Why one index suffices. Expand a real, normalised two-electron spatial function in M real orthonormal orbitals, Ψ = Σ Cᵢⱼχᵢχⱼ, with electron 1 first in each product. The occupations nₖ are the eigenvalues of the spin-summed density matrix 2CCᵀ. A singlet has C = Cᵀ, so an orthogonal rotation gives Ψ = Σ cₖφₖφₖ with nₖ = 2cₖ²: M configurations replace M(M+1)/2. A triplet has C = −Cᵀ, which rotates into pairs cₖ(uₖvₖ − vₖuₖ), with occupation 2cₖ² for both uₖ and vₖ.

Size drops out. In atomic units, Chandrasekhar's singlet is Ψ ∝ ab + ba, with normalised 1s orbitals a ∝ exp(−αr), b ∝ exp(−βr) and α > β > 0. Put ζ = (α+β)/2 and δ = (α−β)/(α+β). Occupations are dimensionless and ζ is an inverse length, so they depend on δ alone. The overlap is S = (1−δ²)^(3/2). The orthonormal orbitals φ± = (a ± b)/√(2(1±S)) give

ab + ba = (1+S)φ₊φ₊ − (1−S)φ₋φ₋,

c± = ±(1±S)/√(2(1+S²)), n± = (1±S)²/(1+S²).

The triplet ab − ba = √(1−S²)(φ₋φ₊ − φ₊φ₋) has occupations 1 and 1 at every δ > 0.

Small splitting. From 1 − S = (3/2)δ²(1 − δ²/4 + …) and 1 + S² = 2 − 3δ² + …,

n₋ = (9/8)δ⁴[1 + δ² + O(δ⁴)].

The closed shell thus loses occupation at fourth order in δ.

Large splitting. For ρ = β/α → 0, the overlap S = 8ρ^(3/2)/(1+ρ)³ vanishes. Since n± = 1 ± 2S/(1+S²),

n± = 1 ± 16ρ^(3/2)[1 − 3ρ + O(ρ²)],

and the singlet occupations approach the triplet's.

The crossover. Define it by n₋ = 1/2, midway between the limits. Then S = 2 − √3, so δ = 0.764 and α/β = 7.49.

What sets δ. Take the nonrelativistic Hamiltonian with a fixed point nucleus of charge Z, and write x = δ². The aa, bb and ab kinetic integrals are α²/2, β²/2 and αβS/2; those of 1/r are α, β and ζS. The direct and exchange repulsions are ζ(1−x)(5−x)/8 and 5ζS²/8. Together they give

E = ζ²t − ζ(2Z − w),

t = 1 + x(1−S²)/(1+S²) = 1 + 3x²/2 + 3x³/4 + …,

w = 5/8 − x(6−x)/[8(1+S²)] = 5/8 − 3x/8 − x²/2 − ….

Repulsion falls linearly in x while kinetic energy rises quadratically, so a small splitting lowers E at any Z.

Large charge. For Q = Z − 5/16 > 0, minimising over ζ gives E = −(2Z−w)²/(4t). Set x = y/Q and expand at large Q:

E = −Q² − 3y/8 + 3y²/2 + (3y³/4 − y²/2)/Q + O(Q⁻²).

The minimum lies at y = 1/8 + 23/(768Q) + …, so

E = −Q² − 3/128 − 13/(2048Q) + …,

n₋ = [9/(512Q²)][1 + 29/(48Q) + …].

Hence δ falls as Z^(−1/2) and n₋ as Z⁻², while the energy gained by splitting tends to 3/128 hartree. The correction to n₋ equals its leading term at Q = 29/48.

Where H⁻ lies. With Z = 1, α = 1.039 and β = 0.283 bohr⁻¹, we have δ = 0.572 and S = 0.552. Then c₊ = 0.961, c₋ = −0.277, n₊ = 1.846 and n₋ = 0.154, on the closed-shell side of the crossover. The two-term small-δ series gives n₋ = 0.160. The two-term large-charge series, at Q = 11/16, gives 0.0699, less than half the unexpanded value. The energy is −0.5133 hartree, below the hydrogen atom's −1/2, so the variational principle proves binding. The best function with δ = 0 gives −Q² = −0.4727 hartree, above that threshold.

The splitting δ alone fixes the singlet occupations, which are plotted against it and hold for any ζ: n₊ and n₋ stay near 2 and 0 at small δ, then converge on the triplet's value of 1 as δ → 1. H⁻, at δ = 0.572, lies where the two-term small-δ series still follows n₋ closely. By the crossover at δ = 0.764 the series visibly overshoots.

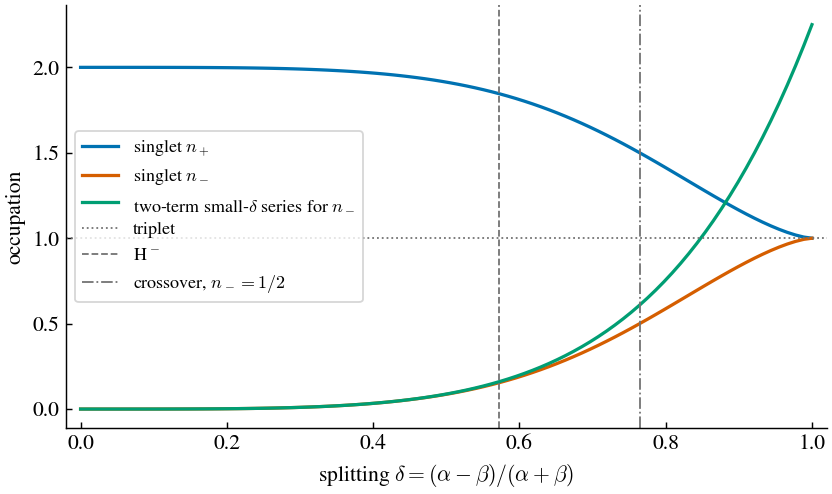

